\section*{Question: Where does the prior distribution for an atom plus a diatomic molecule come from?}

For a reaction $\mathrm{X}+\mathrm{YZ}\to\mathrm{XY}+\mathrm{Z}$, I want to know how the available energy would be shared among translation, vibration and rotation of the products if the collision favoured no product state over another. I have the formula $P^0(f_V,f_R)=\frac{15}{4}(1-f_V-f_R)^{1/2}$ for the vibrational and rotational energy fractions, but I cannot derive it. If all states are equally probable, why is this distribution not flat, and why does each kind of motion not receive one third of the energy on average? What has to be assumed, and what comes out for $\mathrm{H^+}+\mathrm{D_2}\to\mathrm{HD}+\mathrm{D^+}$?

\section*{Answer}

Equal probability is assigned to quantum states, and equal intervals of energy contain unequal numbers of them. The distribution therefore follows from counting the product states that belong to each way of dividing the energy.

\subsection*{Premises and conventions}

\textbf{1. The products.} We work in the centre-of-mass frame and consider one product channel, $\mathrm{XY}+\mathrm{Z}$; all probabilities are conditional on that channel. The fragments are separated and do not interact. Their relative motion is nonrelativistic, with reduced mass $\mu$. Each fragment is in a single electronic state, and Z is a structureless atom or atomic ion. The nuclei X and Y are distinguishable, so exchange symmetry excludes no rotational level. Spin states multiply the count for every level by the same factor, which cancels from probabilities and is omitted.

\textbf{2. Rigid rotor and harmonic oscillator.} The molecule XY has the vibrational and rotational energies
\begin{equation}
E_V=v\hbar\omega,\qquad E_R=Bj(j+1),\qquad B=\frac{\hbar^2}{2mr^2},
\label{eq:levels}
\end{equation}
with $v,j=0,1,2,\dots$ Here $\omega$ is the angular frequency, $m$ the reduced mass of the two nuclei and $r$ the bond length. The level $(v,j)$ contains $2j+1$ states, one for each projection of the angular momentum. Energies are measured from the level $v=j=0$, so $E_V$ does not include the zero-point energy.

\textbf{3. Fixed energy and equal weights.} The available energy $E>0$ is shared between the internal motions and the relative translation, whose energy is $E_T$:
\begin{equation}
E=E_T+E_V+E_R,\qquad f_i=\frac{E_i}{E},\qquad f_T+f_V+f_R=1 .
\label{eq:energy}
\end{equation}
Every product state with total energy between $E$ and $E+\delta E$ has the same probability. No further constraint is imposed; in particular, the total angular momentum is not fixed. The relative motion is quantised in a periodic cube of side $L$, and we take $L\to\infty$ before $\delta E\to0$. This premise defines the prior distribution $P^0$.

\textbf{4. Continuum limit.} Both internal quanta are small compared with the available energy:
\begin{equation}
\epsilon=\frac{\hbar\omega}{E}\to0,\qquad b=\frac{B}{E}\to0 .
\label{eq:limit}
\end{equation}
Steps 1 and 2 do not use this last premise. With quantum numbers as arguments, $P^0$ denotes a probability; with energy fractions as arguments, it denotes a probability density.

\subsection*{Step 1: Count the translational states}

In the periodic cube, each Cartesian component of the relative wave vector is an integer multiple of $2\pi/L$. Each state thus occupies a volume $(2\pi/L)^3$ in wave-vector space. The states with energy below $E_T$ fill a sphere of radius $k=\sqrt{2\mu E_T}/\hbar$, so for large $L$ their number is
\begin{equation}
N_T(E_T)=\frac{4\pi k^3/3}{(2\pi/L)^3}=\frac{L^3(2\mu E_T)^{3/2}}{6\pi^2\hbar^3}.
\end{equation}
Differentiation gives the number of states per unit energy and unit volume:
\begin{equation}
\rho_T(E_T)=\frac{1}{L^3}\frac{dN_T}{dE_T}=A_T\,E_T^{1/2},\qquad
A_T=\frac{\mu^{3/2}}{\sqrt2\,\pi^2\hbar^3}.
\label{eq:rhoT}
\end{equation}
The sphere contains all directions of recoil, so these are already included in the count.

\subsection*{Step 2: Weight each internal level}

If the molecule is in the level $(v,j)$, energy conservation leaves $E_T=E\,[1-v\epsilon-bj(j+1)]$ for translation. The level is open when this quantity is positive. To treat open and closed levels together, define
\begin{equation}
w(x,y)=
\begin{cases}
(1-x-y)^{1/2}, & x+y<1,\\
0, & x+y\ge1,
\end{cases}
\end{equation}
for $x,y\ge0$. Each of the $2j+1$ internal states combines with $L^3\rho_T(E_T)\,\delta E$ translational states in the energy shell. The level therefore contributes
\begin{equation}
\delta N(v,j)=L^3\,\delta E\,A_TE^{1/2}\,(2j+1)\,w\bigl(v\epsilon,\,bj(j+1)\bigr)
\end{equation}
states. By premise 3, its probability is this number divided by the sum over all levels. The factor $L^3\,\delta E\,A_TE^{1/2}$ is common to all levels and cancels:
\begin{equation}
\begin{aligned}
P^0(v,j)&=\frac{2j+1}{S}\,w\bigl(v\epsilon,\,bj(j+1)\bigr),\\
S&=\sum_{v,j}(2j+1)\,w\bigl(v\epsilon,\,bj(j+1)\bigr).
\end{aligned}
\label{eq:discrete}
\end{equation}
This is the prior distribution over discrete levels. It is independent of the box size and of $\mu$.

\subsection*{Step 3: Pass to the continuum}

Assign to each level a rectangular cell in the $(f_V,f_R)$ plane:
\begin{equation}
v\epsilon\le f_V<(v+1)\epsilon,\qquad bj^2\le f_R<b(j+1)^2 .
\end{equation}
These cells cover the positive quadrant without gaps or overlaps. Each contains the point $\bigl(v\epsilon,\,bj(j+1)\bigr)$ of its own level, because $j^2\le j(j+1)<(j+1)^2$. Its sides are
\begin{equation}
\Delta f_V=\epsilon,\qquad \Delta f_R=b\,[(j+1)^2-j^2]=b\,(2j+1).
\end{equation}
The area of a cell is thus $\epsilon b$ times the number of internal states it represents. The growth of the rotational degeneracy is compensated by the growth of the cell width, and the internal states have the uniform density $1/(\epsilon b)$ in this plane. In terms of energy, the oscillator has $1/(\hbar\omega)$ states per unit energy and the rotor has $1/B$.

Multiplying $S$ by $\epsilon b$ now produces a Riemann sum:
\begin{equation}
\epsilon b\,S=\sum_{v,j}w\bigl(v\epsilon,\,bj(j+1)\bigr)\,\Delta f_V\,\Delta f_R .
\label{eq:riemann}
\end{equation}
A cell that meets the triangle $f_V+f_R\le1$ has $bj^2\le1$, so its rotational side obeys $\Delta f_R\le2\sqrt b+b$. Both sides of all such cells therefore shrink to zero in the limit \eqref{eq:limit}. Since $w$ is continuous and vanishes outside the triangle, the sum converges to the integral
\begin{equation}
K=\int_0^1df_V\int_0^{1-f_V}df_R\,(1-f_V-f_R)^{1/2}.
\end{equation}
The same argument holds when $w$ is multiplied by any continuous function of the fractions. Averages taken with \eqref{eq:discrete} consequently tend to averages taken with the density $w/K$.

\subsection*{Step 4: Normalise}

For the inner integral, put $u=1-f_V$ and substitute $s=u-f_R$:
\begin{equation}
\int_0^{u}(u-f_R)^{1/2}\,df_R=\int_0^u s^{1/2}\,ds=\frac23\,u^{3/2}.
\label{eq:inner}
\end{equation}
The outer integral then gives
\begin{equation}
K=\frac23\int_0^1(1-f_V)^{3/2}\,df_V=\frac23\cdot\frac25=\frac4{15}.
\end{equation}
Under premises 1 to 4 the joint density is therefore
\begin{equation}
\boxed{P^0(f_V,f_R)=\frac{15}{4}\,(1-f_V-f_R)^{1/2}}
\label{eq:joint}
\end{equation}
on the triangle $f_V\ge0$, $f_R\ge0$, $f_V+f_R\le1$, and zero elsewhere. The molecular constants and $E$ have cancelled. The density is not flat because the translational factor \eqref{eq:rhoT} favours divisions that leave more energy for recoil.

\subsection*{Step 5: Find the distribution of each fraction}

Integrating \eqref{eq:joint} over $f_R$ with the help of \eqref{eq:inner} gives
\begin{equation}
\boxed{P^0(f_V)=\frac52\,(1-f_V)^{3/2}},\qquad 0\le f_V\le1 .
\label{eq:PV}
\end{equation}
Because \eqref{eq:joint} is symmetric in its arguments, the rotational density has the same form, $P^0(f_R)=\frac52(1-f_R)^{3/2}$. Both decrease monotonically from their maximum at zero.

For translation, change variables from $(f_V,f_R)$ to $(f_V,f_T)$ through $f_R=1-f_V-f_T$. The Jacobian has absolute value one. At fixed $f_T$, the condition $f_R\ge0$ restricts $f_V$ to the interval from $0$ to $1-f_T$. The integrand is constant on that interval, so
\begin{equation}
\boxed{P^0(f_T)=\int_0^{1-f_T}\frac{15}{4}\,f_T^{1/2}\,df_V=\frac{15}{4}\,f_T^{1/2}(1-f_T)}
\label{eq:PT}
\end{equation}
for $0\le f_T\le1$. The factor $f_T^{1/2}$ counts translational states, and the factor $1-f_T$ counts the ways of dividing the remainder between vibration and rotation. The derivative, $\frac{15}{8}f_T^{-1/2}(1-3f_T)$, changes from positive to negative at $f_T=1/3$, which is therefore the most probable translational fraction.

\subsection*{Step 6: Compute the means}

The means all reduce to one integral. The substitution $s=1-f$ shows that
\begin{equation}
\int_0^1 f\,(1-f)^{3/2}\,df=\int_0^1 s^{3/2}(1-s)\,ds=\frac25-\frac27=\frac4{35}.
\label{eq:moment}
\end{equation}
Using the first form with \eqref{eq:PV} and the second with \eqref{eq:PT}, we obtain
\begin{equation}
\boxed{\langle f_T\rangle=\frac{15}{4}\cdot\frac4{35}=\frac37,\qquad
\langle f_V\rangle=\langle f_R\rangle=\frac52\cdot\frac4{35}=\frac27}
\label{eq:means}
\end{equation}
These add up to one, as \eqref{eq:energy} requires.

The translational density rises from zero to a peak at $f_T=1/3$, whereas the density shared by vibration and rotation is largest at zero and falls monotonically. The figure shows these continuum results, \eqref{eq:PT} and \eqref{eq:PV}, each against its own fraction and with the means marked. Slow recoil has few states, so translation gains weight at larger fractions and its mean lies above one third, while the other two means lie below it.

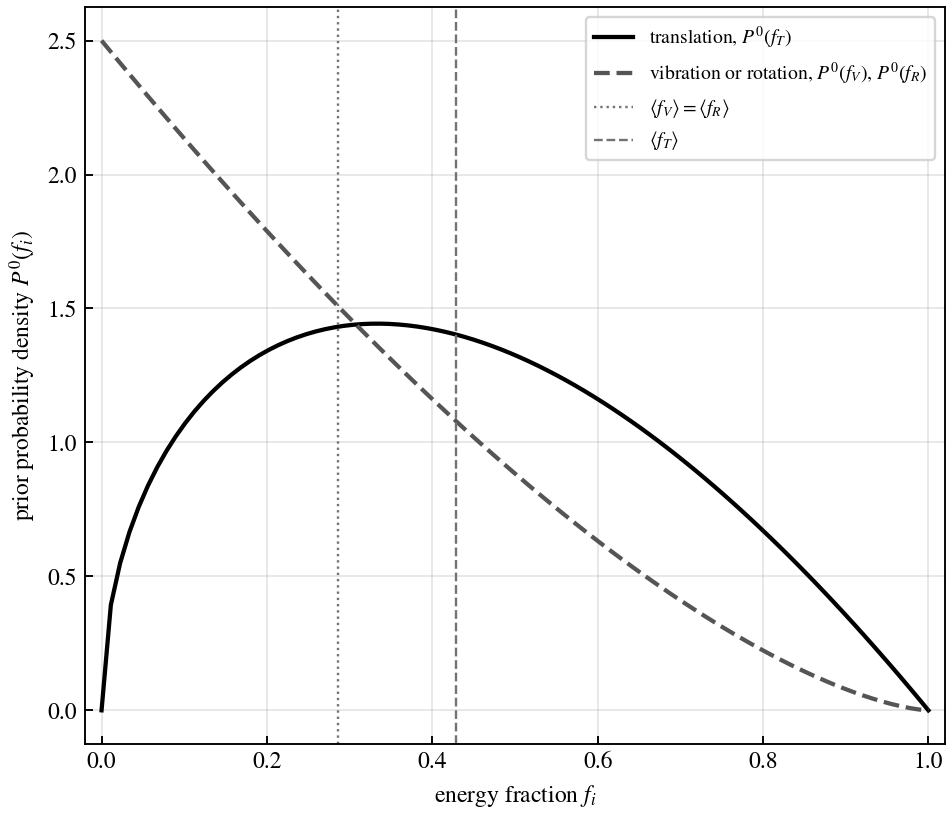

To see what fixes the ratio $3:2:2$, let each motion have a density of states proportional to $E_i^{a_i-1}$, with $a_i>0$. The normalisation is then Dirichlet's integral over the triangle,
\begin{equation}
\iint f_T^{a_T-1}f_V^{a_V-1}f_R^{a_R-1}\,df_V\,df_R
=\frac{\Gamma(a_T)\,\Gamma(a_V)\,\Gamma(a_R)}{\Gamma(a_T+a_V+a_R)} .
\end{equation}
Inserting a factor $f_i$ raises $a_i$ by one. Since $\Gamma(a+1)=a\,\Gamma(a)$, it follows that
\begin{equation}
\langle f_i\rangle=\frac{a_i}{a_T+a_V+a_R}.
\end{equation}
Equal thirds would require equal exponents, whereas Steps 1 and 3 gave $a_T=3/2$ and $a_V=a_R=1$. The numbers $2a_i=3,2,2$ equal the numbers of quadratic terms in the classical energies: three momentum components for translation, one momentum and one displacement for vibration, and two angular-momentum components perpendicular to the bond for rotation. The mean energy thus amounts to $E/7$ per quadratic term.

\subsection*{Step 7: Keep the vibrational quantum finite}

To find how the means approach \eqref{eq:means}, let $b\to0$ at fixed $\epsilon$. The sum over $j$ in \eqref{eq:discrete} becomes the integral \eqref{eq:inner} with $u=1-v\epsilon$, so that
\begin{equation}
P^0(v)=\frac{(1-v\epsilon)^{3/2}}{\sum_{v'}(1-v'\epsilon)^{3/2}},
\end{equation}
where $v$ and $v'$ run over the open vibrational levels.

Let a function $g(f)$ vanish for $f\ge1$ and have, for $f\ge0$, a continuous first derivative and an absolutely integrable second derivative. The Euler--Maclaurin formula then gives
\begin{equation}
\sum_{v\ge0}g(v\epsilon)=\frac1\epsilon\int_0^1g(f)\,df+\frac12\,g(0)+O(\epsilon).
\end{equation}
The functions $(1-f)^{3/2}$ and $f(1-f)^{3/2}$, continued by zero beyond $f=1$, both meet these conditions. Their integrals are $2/5$ and $4/35$, and their values at the origin are $1$ and $0$. Hence
\begin{equation}
\langle f_V\rangle=\frac{4/(35\epsilon)+O(\epsilon)}{2/(5\epsilon)+1/2+O(\epsilon)}
=\frac27-\frac{5}{14}\,\epsilon+O(\epsilon^2).
\label{eq:corrV}
\end{equation}
At fixed $v$, the mean rotational fraction is
\begin{equation}
\frac{\int_0^u f_R\,(u-f_R)^{1/2}\,df_R}{\int_0^u(u-f_R)^{1/2}\,df_R}
=\frac{\frac4{15}u^{5/2}}{\frac23u^{3/2}}=\frac25\,u ,
\end{equation}
and translation takes the remaining $\frac35u$. Averaging over $v$ replaces $u$ by $1-\langle f_V\rangle$, which yields
\begin{equation}
\langle f_T\rangle=\frac37+\frac{3}{14}\,\epsilon+O(\epsilon^2),\qquad
\langle f_R\rangle=\frac27+\frac17\,\epsilon+O(\epsilon^2).
\label{eq:corrTR}
\end{equation}

\subsection*{Numerical illustration: $\mathrm{H^+}+\mathrm{D_2}\to\mathrm{HD}+\mathrm{D^+}$}

Take the masses $m_{\mathrm H}=1.008$~amu and $m_{\mathrm D}=2.014$~amu, a centre-of-mass collision energy $E_c=1.5$~eV, and $\mathrm{D_2}$ initially in $v=j=0$. We model both molecules with an assumed force constant $\kappa=500$~N/m and an assumed bond length $r=0.75$~\AA. We also assume that the separated reactants and the separated products have the same energy at the minima of their bond potentials. The numbers below belong to this model.

The reduced masses of the molecules are $m_{\mathrm H}m_{\mathrm D}/(m_{\mathrm H}+m_{\mathrm D})=0.672$~amu for HD and $m_{\mathrm D}/2=1.007$~amu for $\mathrm{D_2}$. With $\omega=\sqrt{\kappa/m}$, the vibrational quanta are $\hbar\omega_{\mathrm{HD}}=0.441$~eV and $\hbar\omega_{\mathrm{D_2}}=0.360$~eV. Equation \eqref{eq:levels} gives $B=5.53$~meV for HD.

The zero-point energy of the product exceeds that of the reactant by 40.4~meV. Energy conservation therefore leaves
\begin{equation}
E=E_c-\tfrac12\bigl(\hbar\omega_{\mathrm{HD}}-\hbar\omega_{\mathrm{D_2}}\bigr)=1.46\ \mathrm{eV},
\end{equation}
so that $\epsilon=0.302$ and $b=0.00379$. The highest open vibrational level is $v=3$, and the highest open rotational level, reached for $v=0$, is $j=15$.

The continuum prior assigns a mean energy of 0.626~eV to the relative translation of HD and $\mathrm{D^+}$, and 0.417~eV each to the vibration and the rotation of HD. Its most probable translational energy is $E/3=0.487$~eV. The table compares the continuum fractions with the first-order formulas and with the direct sum over all open levels.

\begin{center}
\begin{tabular}{lccc}
\hline
Method & $\langle f_T\rangle$ & $\langle f_V\rangle$ & $\langle f_R\rangle$\\
\hline
Continuum limit, \eqref{eq:means} & 0.429 & 0.286 & 0.286\\
First order in $\epsilon$, \eqref{eq:corrV} and \eqref{eq:corrTR} & 0.493 & 0.178 & 0.329\\
Direct sum, \eqref{eq:discrete} & 0.488 & 0.190 & 0.322\\
\hline
\end{tabular}
\end{center}

The direct sum puts less energy into vibration, and more into translation and rotation, than the continuum limit does, in agreement with the signs of the first-order terms. For each of the three fractions, the first-order term removes more than three quarters of the difference between the continuum value and the direct sum. With the levels of HD kept discrete, the model's prior mean energies are 0.712~eV in translation, 0.278~eV in vibration and 0.470~eV in rotation.